Sherman function and the S, T, U law for the spin of scattered electrons

Elastic scattering of an electron from an atom can filter the two spin states and rotate the spin. Two complex amplitudes, f and h, fix both effects. The derivation below goes from the symmetry of the atom to the scattered intensity and to all three components of the scattered polarisation.

1. Premises and conventions

(a) The atom is a static, spherically symmetric potential without internal states. It falls off faster than 1/r at large distance r. The electron obeys the Dirac equation in this potential, and each detected electron has scattered once and elastically.

(b) The incident momentum is ħk and the scattered momentum is ħk', with |k| = |k'| = k. The unit vectors along them are k̂ and k̂'. The scattering angle θ lies between 0 and π, both ends excluded, so that the normal of the scattering plane is defined:

n = (k × k')/|k × k'|.

(c) Spin is described in the electron's rest frame, reached from the laboratory by a boost along the momentum without rotation. A two-component spinor χ then fixes a free Dirac wave of given momentum. In the Dirac–Pauli representation the upper two components of that wave are proportional to χ, with a factor that depends on the energy alone.

(d) σ = (σx, σy, σz) are the Pauli matrices, and σn means σ·n. For any two vectors a and b,

(σ·a)(σ·b) = a·b + i σ·(a × b).   (1)

A dagger † denotes the Hermitian conjugate, a star * the complex conjugate, and Tr the trace.

(e) The incident beam has the density matrix

ρ = (1 + P·σ)/2, with Tr ρ = 1.   (2)

The polarisation vector P = Tr(σρ) has length between 0 (unpolarised) and 1 (pure spin state).

Far from the atom, the upper components of the wave are

e^(ik·r) χ + M χ e^(ikr)/r.

The 2 × 2 matrix M has the dimension of a length. Because the speed and the spinor normalisation are the same before and after an elastic collision, the differential cross section for a normalised spinor χ is χ†M†Mχ.

2. Symmetry leaves two amplitudes

Any 2 × 2 matrix can be written as

M = f + h σn + b·σ, with b perpendicular to n.

Consider a reflection in the scattering plane. It equals a space inversion followed by a rotation by π about n. It leaves k and k' unchanged, since both lie in the plane.

Inversion multiplies the rest-frame spinor by a phase, which cancels between the incoming and the outgoing state. The rotation acts on the spinor as exp(−iπσn/2) = −iσn. The potential is invariant under both operations, so

(−iσn) M (−iσn)† = σn M σn = M.

By (1), σn anticommutes with b·σ, because b is perpendicular to n. Hence σn(b·σ)σn = −b·σ, and invariance requires b = 0. The result is

M = f + h σn.   (3)

Rotational invariance makes f and h functions of energy and θ, independent of the azimuth of the scattering plane. Reversing the convention for n would reverse the sign of h.

3. How the potential determines f and h

In a central potential the total angular momentum j and the parity are conserved. For given j, the two possible orbital values l = j ± 1/2 of the upper components have opposite parity. Each channel therefore has one l and one j. With L the orbital angular momentum in units of ħ, the identity

L·σ = j(j+1) − l(l+1) − 3/4

gives L·σ = l for j = l + 1/2, and L·σ = −(l+1) for j = l − 1/2. The operators

Λ₊ = (l + 1 + L·σ)/(2l+1),   Λ₋ = (l − L·σ)/(2l+1)

thus select the two channels: each gives 1 on its own channel and 0 on the other.

The incident plane wave has the expansion

e^(ik·r) = Σ (2l+1) i^l j_l(kr) P_l(cos θ),

where the sum runs over l = 0, 1, 2, …, j_l is a spherical Bessel function, P_l is a Legendre polynomial, and θ is the angle between r and k. At large r,

j_l(kr) → [e^(i(kr−lπ/2)) − e^(−i(kr−lπ/2))]/(2ikr).

The potential leaves the incoming part of each channel unchanged and multiplies the outgoing part by η± = exp(2iδ±), where δ₊ and δ₋ are the phase shifts for j = l + 1/2 and j = l − 1/2. Subtracting the incident wave and using i^l e^(−ilπ/2) = 1 gives

M = (1/(2ik)) Σ (2l+1) [(η₊ − 1)Λ₊ + (η₋ − 1)Λ₋] P_l(cos θ).

For l = 0 the channel j = −1/2 does not exist, and its term has zero weight. Inserting Λ± turns the summand into

[(l+1)(η₊ − 1) + l(η₋ − 1)] P_l + (η₊ − η₋) σ·L P_l.

The operator L = −i r × ∇ acts on a function of r̂·k̂, where r̂ = k̂' is the direction of observation. The gradient of r̂·k̂ is [k̂ − r̂(r̂·k̂)]/r, so

L P_l = −i (k̂' × k̂) P_l' = i sin θ n P_l',

where P_l' is the derivative of P_l with respect to its argument. Comparison with (3) gives

f = (1/k) Σ [(l+1) e^(iδ₊) sin δ₊ + l e^(iδ₋) sin δ₋] P_l(cos θ),   (4)

h = (sin θ/(2k)) Σ [exp(2iδ₊) − exp(2iδ₋)] P_l'(cos θ).   (5)

Equation (4) uses (e^(2iδ) − 1)/(2i) = e^(iδ) sin δ. If δ₊ = δ₋ for every l ≥ 1, then h = 0. The amplitude h thus requires a phase shift that depends on the relative orientation of spin and orbital motion.

4. The scattered intensity

A beam is a mixture of spinors χ with probabilities w, so ρ = Σ w χχ†. Scattering replaces each χ by Mχ. The unnormalised density matrix after scattering is therefore

ρ' = M ρ M†.   (6)

Its trace is the differential cross section. Cyclic order under the trace gives

dσ/dΩ = Tr ρ' = Tr(M†M ρ).

From (3) and σn² = 1,

M†M = (f* + h*σn)(f + hσn) = |f|² + |h|² + (f*h + fh*) σn.

The last bracket is 2 Re(fh*). Define, for a direction in which f and h are not both zero,

I₀ = |f|² + |h|²,   S = 2 Re(fh*)/I₀.   (7)

Then M†M = I₀(1 + Sσn). Since Tr(σnρ) = P·n,

dσ/dΩ = I₀ (1 + S P·n).   (8)

I₀ is the cross section for an unpolarised beam. S is the Sherman function. The intensity depends on the component of P along n and not on the components in the scattering plane.

5. The scattered polarisation

The polarisation of the scattered beam is

P' = Tr(σρ')/Tr ρ'.   (9)

Split the incident polarisation into a normal and an in-plane part:

P = (P·n) n + q, with q·n = 0.

Then 2ρ' = MM† + (P·n) MσnM† + M(q·σ)M†. The three terms are evaluated in turn.

First term. M and M† are both combinations of 1 and σn, so they commute, and MM† = M†M = I₀(1 + Sσn). This contributes I₀S n to Tr(σρ').

Second term. σn commutes with M, so

MσnM† = σn MM† = I₀(σn + S).

Its vector part contributes I₀(P·n) n.

Third term. Here q·σ anticommutes with σn. Multiplying out,

M(q·σ)M† = |f|² q·σ + fh* (q·σ)σn + hf* σn(q·σ) + |h|² σn(q·σ)σn.

With (q·σ)σn = −σn(q·σ) and σn(q·σ)σn = −q·σ this becomes

M(q·σ)M† = (|f|² − |h|²) q·σ + (hf* − fh*) σn(q·σ).

By (1), σn(q·σ) = i σ·(n × q). Also hf* − fh* = −2i Im(fh*). The product of −2i and i is +2, so

M(q·σ)M† = (|f|² − |h|²) q·σ + 2 Im(fh*) σ·(n × q).

Define

T = (|f|² − |h|²)/I₀,   U = 2 Im(fh*)/I₀.   (10)

Since n × q = n × P, adding the three contributions and dividing by (8) gives

P' = [(P·n + S) n + T q + U n × P]/(1 + S P·n).   (11)

This is the polarisation transfer law. It requires 1 + S P·n > 0. The value 0 occurs when |S| = 1 and P = −S n. Then no electron is scattered in that direction, and P' has no meaning.

6. What S, T and U do to the spin

Write the incident spinor in the two eigenstates of σn, with amplitudes c₊ and c₋ for eigenvalues +1 and −1. Equation (3) multiplies them separately:

c₊ → (f + h) c₊,   c₋ → (f − h) c₋.

The squared magnitudes are

|f + h|² = I₀(1 + S),   |f − h|² = I₀(1 − S).   (12)

S thus measures how differently the two normal spin states are scattered. Because neither square can be negative, −1 ≤ S ≤ 1.

The relative phase follows from

(f + h)*(f − h) = |f|² − |h|² + fh* − f*h = I₀(T + iU).   (13)

Taking the squared magnitude of (13) and using (12) gives I₀²(T² + U²) = I₀²(1 + S)(1 − S), or

S² + T² + U² = 1.   (14)

For |S| < 1, set T = √(1 − S²) cos ψ and U = √(1 − S²) sin ψ. The in-plane part of (11) has the numerator

√(1 − S²) (q cos ψ + n × q sin ψ).

Scattering therefore rotates the in-plane polarisation by the angle ψ about n, in the right-handed sense, and multiplies its length by √(1 − S²)/(1 + S P·n). When h = 0 and f ≠ 0, S = U = 0 and T = 1, and (11) reduces to P' = P.

7. Purity of the beam

The vectors n, q and n × q are mutually perpendicular, and |n × q| = |q|. Let p = P·n, so that |q|² = |P|² − p². The squared length of (11), together with (14), is

(1 + Sp)² |P'|² = (p + S)² + (1 − S²)(|P|² − p²).

Subtract this from (1 + Sp)². The first two squares combine as

(1 + Sp)² − (p + S)² = (1 − S²)(1 − p²).

Subtracting (1 − S²)(|P|² − p²) removes p², and

1 − |P'|² = (1 − S²)(1 − |P|²)/(1 + S P·n)².   (15)

If |P| = 1, then |P'| = 1: a pure beam stays pure. If |P| < 1 and |S| < 1, the right-hand side is positive, and the scattered beam is also partly polarised or unpolarised.

8. Polarising power and analysing power

For an unpolarised incident beam, P = 0, equation (11) gives

P' = S n.

The polarising power, defined as the normal polarisation produced from an unpolarised beam, is S.

Now take two beams of equal flux, fully polarised along +n and −n. By (8) their intensities at the same detector are I₀(1 + S) and I₀(1 − S). The analysing power, defined as their difference divided by their sum, is

[I₀(1 + S) − I₀(1 − S)]/[I₀(1 + S) + I₀(1 − S)] = S.

The two powers agree because M commutes with σn. For a general matrix M they are

polarising power = Tr(σn MM†)/Tr(MM†),
analysing power = Tr(M σn M†)/Tr(MM†).

If Mσn = σnM, the numerators are equal. The reflection symmetry of section 2 supplies this condition. The sum rule (14) is a separate consequence of (3).

A measurement can use one beam and two detectors. Place a left and a right detector at the same θ, on opposite sides of the beam in one plane. Their normals are opposite: n_R = −n_L. Since f and h depend on θ and energy, S and I₀ are the same on both sides. With equal solid angles and efficiencies, the count asymmetry is

A = (N_L − N_R)/(N_L + N_R) = S P·n_L.   (16)

For known S ≠ 0, the normal polarisation follows as P·n_L = A/S.

The same law describes two successive scatterings. If the first produces P = S₁n from an unpolarised beam, and the second takes place in the same plane, its two detectors see intensities proportional to 1 + S₁S₂ and 1 − S₁S₂. The resulting asymmetry is S₁S₂. For identical atoms, energy and scattering angle it is S², which determines |S| without a beam of known polarisation.

9. Numerical illustration: a GaAs photocathode beam and Pb atoms

A beam from a GaAs photocathode has the given polarisation |P| = 0.3 and a given kinetic energy of 50 eV. It meets Pb atoms, each represented by a model central potential. The detectors stand at θ = 120°. The polarisation vector makes an angle of 60° with n_L and lies in the plane of n_L and k̂, with a positive component along k̂.

The model is specified by assumed phase shifts, in radians:

l = 0, j = 1/2: 0.8
l = 1, j = 3/2: 1.0
l = 1, j = 1/2: 1.4
l = 2, j = 5/2: 0.6
l = 2, j = 3/2: 0.8

All higher phase shifts are set to zero by assumption. The results below belong to this model and are not measured properties of Pb.

Step 1: wave number. With kinetic energy E, electron mass m and speed of light c, the relativistic relation is

k = √[E(E + 2mc²)]/(ħc) = 3.62 Å⁻¹.

Step 2: amplitudes. Equations (4) and (5) give the dimensionless products

kf: real part −0.338, imaginary part −0.927
kh: real part −0.0265, imaginary part 0.293

Step 3: scattering functions. Equations (7) and (10) give

I₀ = 0.0808 Å² per steradian
S = −0.495
T = 0.837
U = 0.233

The in-plane spin rotates by ψ = 15.6° about n_L for scattering to the left.

The Sherman function S changes sign from positive to negative as the scattering angle increases, and where it passes through zero, T is negative and U is large. The curves show S, T and U against θ for the model atom, with the assumed phase shifts held fixed at the kinetic energy of 50 eV. The vertical line marks the detector angle θ = 120°.

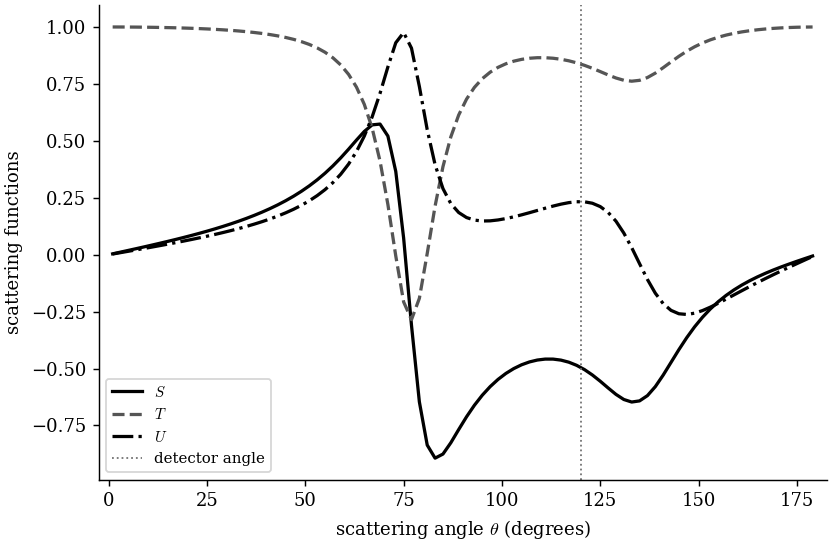

Step 4: incident components. The normal component is P·n_L = 0.150, and the component along k̂ is 0.260. The third component, along n_L × k̂, is zero.

Step 5: intensities. Equation (8) gives

left: dσ/dΩ = 0.0748 Å² per steradian
right: dσ/dΩ = 0.0868 Å² per steradian

The asymmetry (16) is A = −0.0742. Its negative sign means that the right detector counts more electrons.

Step 6: scattered polarisation. On each side, equation (11) is evaluated with that side's own normal n. The vector n × k̂ points from the beam axis towards the detector in question.

Left detector:
along n_L: −0.372
along k̂: 0.235
along n_L × k̂: 0.0654
length |P'|: 0.445

Right detector:
along n_R: −0.600
along k̂: 0.203
along n_R × k̂: 0.0564
length |P'|: 0.636

In this model both scattered beams are more strongly polarised than the incident beam. The spin filter described by S raises |P| from 0.3 to 0.445 on the left and to 0.636 on the right, in agreement with (15).